# Reading a ramp plot: did the state keep up?

A model atom in a $^2P$ term starts in an eigenstate, and a magnetic field rises steadily to 4 T. The time-dependent Schrödinger equation gives its mean spin along the field, $\langle S_z\rangle$ (in units of $\hbar$). The only setting changed is the ramp's duration.

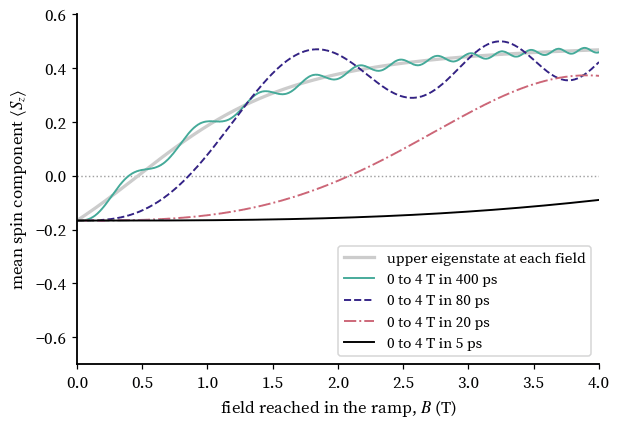

## Find the clock

The grey curve has no clock: it shows the upper eigenstate at each field. For the others, convert field into time. The dashed ramp spends 20 ps on each tesla. Measure the distance between its two crests and multiply: you should get about 28 ps. This is one beat between the two coupled eigenstates, so their energy gap there is about $h/(28\ \text{ps})\approx0.15$ meV.

The teal ramp is five times slower, so the same beat should fit into a fifth of the field distance. Check its ripples between 2 and 3 T.

## Judge the setting

The gap is narrowest, 0.077 meV, where grey crosses zero. One beat there lasts 54 ps, longer than the whole black or salmon ramp, and both lag far behind at that field.

To judge following, look for a curve that stays close to grey. Touching it isn't enough: dashed meets grey near 1.3 T, then overshoots.